# Divergence of the latch time constant at the minimum bistable supply

## Statement

Two identical, matched subthreshold inverters are cross-coupled. Let $u=k_BT/q_e$ be the thermal voltage, $n\ge 1$ the slope factor and $V_{DD}$ the supply. The transistor currents are

$$I_N=I_0e^{V_{in}/(nu)}\left(1-e^{-V_{out}/u}\right),\qquad I_P=I_0e^{(V_{DD}-V_{in})/(nu)}\left(1-e^{-(V_{DD}-V_{out})/u}\right).$$

Each storage node has a constant capacitance $C_g$ to fixed potentials, and a constant capacitance $C_x$ joins the two nodes. Put $C_d=C_g+2C_x$ and $I_m=I_0e^{V_{DD}/(2nu)}$. A small voltage difference between the nodes, starting at the balance point $V_{DD}/2$, varies as $e^{t/\tau}$ with

$$\boxed{\tau=\frac{nuC_d}{2I_m\left[1-(1+n)e^{-V_{DD}/(2u)}\right]}}$$

Positive $\tau$ means growth and negative $\tau$ means decay. The time constant diverges at

$$V_c=2u\ln(1+n).$$

For $V_{DD}\le V_c$ the latch has one stationary state. For $V_{DD}>V_c$ it has two stable states, separated by the unstable balance point.

With $\varepsilon=(V_{DD}-V_c)/(2u)$ the limits are:

| Regime | Time constant with leading correction |
|---|---|
| $V_{DD}\to V_c$ | $\tau\simeq\dfrac{\tau_A}{\varepsilon}\left[1+\left(\dfrac12-\dfrac1n\right)\varepsilon\right]$ |
| $V_{DD}\gg V_c+2u$ | $\tau\simeq\dfrac{nuC_d}{2I_m}\left[1+(1+n)e^{-V_{DD}/(2u)}\right]$ |
| $V_{DD}\to 0$ | $-\tau\simeq\dfrac{uC_d}{2I_0}\left[1+\dfrac{V_{DD}}{2u}\right]$ |

Here $\tau_A=nuC_d(1+n)^{-1/n}/(2I_0)$.

For a model carbon nanotube transistor latch with $n=$ 1.3 at 100 mV and an assumed temperature of 300 K, $V_c$ is 43.1 mV. With an assumed $I_0$ of 1 nA, an assumed $C_g$ of 0.6 fF and an assumed $C_x$ of 0.2 fF, $\tau$ is 5.69 ns.

## Proof of the time constant

Let $J(V_{in},V_{out})=I_N-I_P$ be the net current that an inverter draws from its output node. With $s=e^{-V_{DD}/(2u)}$, its derivatives at the balance point are

$$J_{in}=\frac{2I_m(1-s)}{nu},\qquad J_{out}=\frac{2I_ms}{u}.$$

The first is the total transconductance and the second the total output conductance. Set $V_1=V_{DD}/2+d$ and $V_2=V_{DD}/2-d$. The current into the capacitances at node 1 is $C_g\dot d+C_x(\dot d+\dot d)=C_d\dot d$. It equals $-J(V_2,V_1)$, so to first order

$$C_d\dot d=(J_{in}-J_{out})\,d=\frac{2I_m}{nu}\left[1-(1+n)s\right]d .$$

This gives $\tau$. The bracket vanishes when $s=1/(1+n)$, which is $V_{DD}=V_c$. Regeneration needs transconductance above output conductance, and the two are equal at $V_c$.

## Proof of the number of states

Write the stationary node voltages as $V_{DD}/2+uy$ and $V_{DD}/2+ux$. Outside the interval from 0 to $V_{DD}$ the currents $I_N$ and $I_P$ cannot balance, because one is positive and the other is zero or negative. Inside it, $J=0$ for the inverter with input $x$ and output $y$ gives

$$x=-g(y),\qquad g(y)=\frac n2\ln\frac{1-se^{-y}}{1-se^{y}} .$$

The other inverter gives $y=-g(x)$. Since $g$ is odd, $y=g(g(y))$. Since $g$ is increasing, $g(y)>y$ would imply $g(g(y))>g(y)>y$, and $g(y)<y$ is excluded likewise. Hence $y=g(y)$ and $x=-y$.

For $y>0$,

$$g''(y)=\frac n2\left[\frac{se^{y}}{(1-se^{y})^2}-\frac{se^{-y}}{(1-se^{-y})^2}\right]>0,$$

because $r/(1-r)^2$ increases for $0<r<1$. Also $g(0)=0$, $g'(0)=ns/(1-s)$, and $g\to\infty$ as $y\to V_{DD}/(2u)$.

- If $g'(0)\ge1$, convexity gives $g(y)>y$ for all $y>0$ in the interval. The balance point is the one solution. The condition is $(1+n)s\ge1$, or $V_{DD}\le V_c$.
- If $g'(0)<1$, there is one positive solution $y_*$ and, by oddness, one negative solution. At $y_*$ the convex curve crosses the line from below, so $g'(y_*)>1$.

Differentiating $J=0$ along its solution curve gives $g'=J_{out}/J_{in}$. The symmetry $J(-x,-y)=-J(x,y)$, in voltages measured from balance, makes the derivatives equal for both inverters at $(y_*,-y_*)$. The difference then has the rate $(J_{in}-J_{out})/C_d<0$ and the common voltage has the rate $-(J_{in}+J_{out})/C_g<0$. Both outer states are stable.

## Dimensional analysis

The quantities $\tau$, $C_d$, $I_0$, $u$ and $V_{DD}$ are built from three independent dimensions: charge, voltage and time. Two dimensionless groups follow, besides $n$ itself:

$$\frac{\tau I_0}{C_du}=F(v,n),\qquad v=\frac{V_{DD}}u .$$

The derivation supplies the function:

$$F=\frac{n\,e^{-v/(2n)}}{2\left[1-(1+n)e^{-v/2}\right]} .$$

Thus $\tau$ is proportional to $C_d$ and to $1/I_0$ at every size of these parameters, and neither has a crossover. Within $C_d$, the two parts contribute equally at $C_x=C_g/2$. For $C_x\ll C_g$, $C_d=C_g(1+2C_x/C_g)$; for $C_x\gg C_g$, $C_d=2C_x[1+C_g/(2C_x)]$. The threshold $V_c$ contains neither capacitance nor current.

## Supply voltage

Since $(1+n)e^{-v/2}=e^{-\varepsilon}$, the time constant takes the form

$$\tau=\tau_A\frac{e^{-\varepsilon/n}}{1-e^{-\varepsilon}} .$$

**Near threshold.** The expansions $1/(1-e^{-\varepsilon})=1/\varepsilon+1/2+\dots$ and $e^{-\varepsilon/n}=1-\varepsilon/n+\dots$ multiply to the first row of the table of limits. The divergence has exponent $-1$ in $V_{DD}-V_c$. At $n=2$ the linear correction cancels. There $\tau=\tau_A/[2\sinh(\varepsilon/2)]$, and the leading correction factor is $1-\varepsilon^2/24$.

**High supply.** Here $e^{-\varepsilon}$ is small, and the geometric series for $1/(1-e^{-\varepsilon})$ gives the second row.

**Low supply.** For $v\to0$,

$$-\frac1F=\frac2n\left(1+\frac v{2n}\right)\left(n-\frac{(1+n)v}{2}\right)+O(v^2)=2-v+O(v^2),$$

whose inverse gives the third row. The slope factor drops out to this order.

**Crossover.** The leading forms $1/\varepsilon$ and $e^{-\varepsilon/n}$ would meet where $\varepsilon e^{-\varepsilon/n}=1$. The left side has its maximum $n/e$ at $\varepsilon=n$, so for $n<e$ they do not meet. The logarithmic slope supplies a crossover for every $n$:

$$-\frac{d\ln\tau}{d\varepsilon}=\frac1n+\frac1{e^{\varepsilon}-1}.$$

The first term comes from the growing current, the second from the feedback bracket. They are equal at $e^\varepsilon=1+n$, which is

$$V_{DD}=2V_c .$$

A second measure compares the bracket $1-e^{-\varepsilon}$ with its limits $\varepsilon$ and 1, which meet at $\varepsilon=1$, or $V_{DD}=V_c+2u$.

## Thermal voltage

Hold $V_{DD}$, $n$, $I_0$ and $C_d$ fixed. The latch is bistable for $u<u_c=V_{DD}/[2\ln(1+n)]$.

- **Small $u$:** the high-supply form applies, and $\tau\to0$ because both the factor $u$ and the exponential $e^{-V_{DD}/(2nu)}$ vanish.
- **Near $u_c$:** put $w=1-u/u_c$ and $L=\ln(1+n)$. Then $\varepsilon=Lw/(1-w)$, and the near-threshold form with its factor $u=u_c(1-w)$ gives
$$\tau\simeq\frac{nu_cC_d(1+n)^{-1/n}}{2I_0Lw}\left\{1+\left[\left(\frac12-\frac1n\right)L-2\right]w\right\}.$$
- **Large $u$:** the low-supply form gives $-\tau\simeq C_d(u+V_{DD}/2)/(2I_0)$.

The crossover $V_{DD}=2V_c$ becomes $u=u_c/2$.

## Slope factor

At fixed $v$, bistability requires $n<n_c=e^{v/2}-1$. Differentiation gives

$$\frac{\partial\ln F}{\partial n}=\frac1n+\frac v{2n^2}+\frac{s}{1-(1+n)s}.$$

All terms are positive in the bistable range, so a larger $n$ lengthens $\tau$ there.

- **Near $n=1$**, for $v>2\ln2$: $F\simeq F(v,1)\left[1+\left(1+\dfrac v2+\dfrac s{1-2s}\right)(n-1)\right]$.
- **Near $n_c$:** the bracket equals $s(n_c-n)$, so
$$F\simeq\frac{n_ce^{-v/(2n_c)}}{2s(n_c-n)}\left[1-\left(\frac1{n_c}+\frac v{2n_c^2}\right)(n_c-n)\right].$$
- **Large $n$:** expanding $1/F$ in $1/n$ gives $-F\simeq\dfrac1{2s}\left[1+\dfrac{1-s-sv/2}{sn}\right]$, a decay.

The last term of the derivative is $1/(n_c-n)$. It equals the sum of the other two at

$$n_\times=\frac{n_c-v/2+\sqrt{(n_c-v/2)^2+4n_cv}}4 .$$

## Numbers for the nanotube latch model

The time constants below rest on the assumed parameters and belong to the model. The thermal voltage is 25.9 mV, so $v=$ 3.87 and $\varepsilon=$ 1.10.

| Parameter | Operating value | Crossover | Limit of bistability |
|---|---|---|---|
| $V_{DD}$ | 100 mV | 86.1 mV | 43.1 mV |
| $u$ | 25.9 mV | 30.0 mV | 60.0 mV |
| $n$ | 1.3 | 3.59 | 5.92 |

The second supply measure, $V_c+2u$, is 94.8 mV. Each crossover listed lies between the operating value and the limit of bistability.

The stable node voltages are 1.45 mV and 98.6 mV, from the numerical solution of $y=g(y)$.

The corrected limiting forms compare with the full expression as follows:

| $V_{DD}$ (mV) | $\tau$ (ns) | Near-threshold form (ns) | High-supply form (ns) |
|---|---|---|---|
| 50 | 63.6 | 63.6 | 15.0 |
| 70 | 14.6 | 14.6 | 9.45 |
| 100 | 5.69 | 5.66 | 5.06 |
| 200 | 0.901 | 0.533 | 0.899 |

The near-threshold form is the closer one in the first three rows, and the high-supply form in the last.

The comparison of the corrected limiting forms with the full expression is continued over the supply voltage as the ratio of each form to the full $\tau$, with $n=$ 1.3 and a temperature of 300 K held fixed. A ratio of 1 means exact agreement. The near-threshold form stays close to 1 at low supply and then falls away, while the high-supply form rises towards 1; the form closer to the full expression changes where the curves cross.

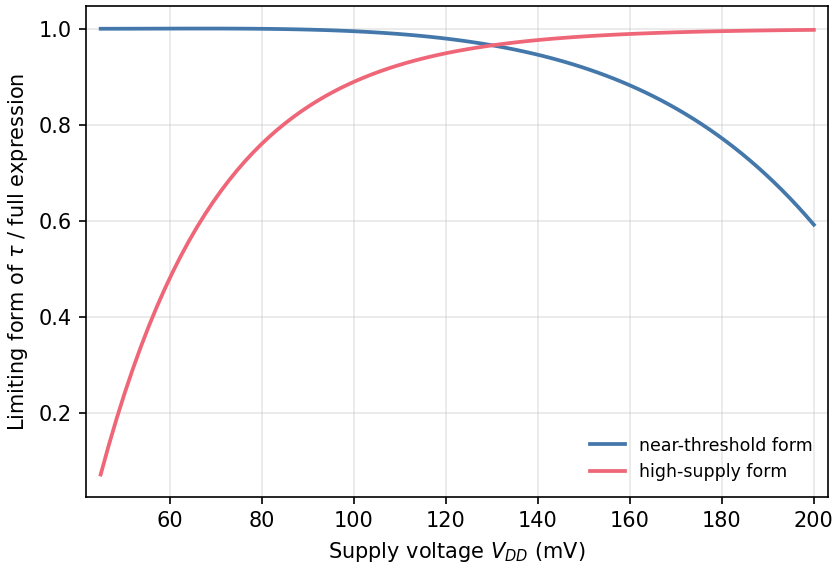

Raising $n$ from 1 to 1.3 at 100 mV multiplies $\tau$ by 2.16; the linear correction about $n=1$ gives 1.94.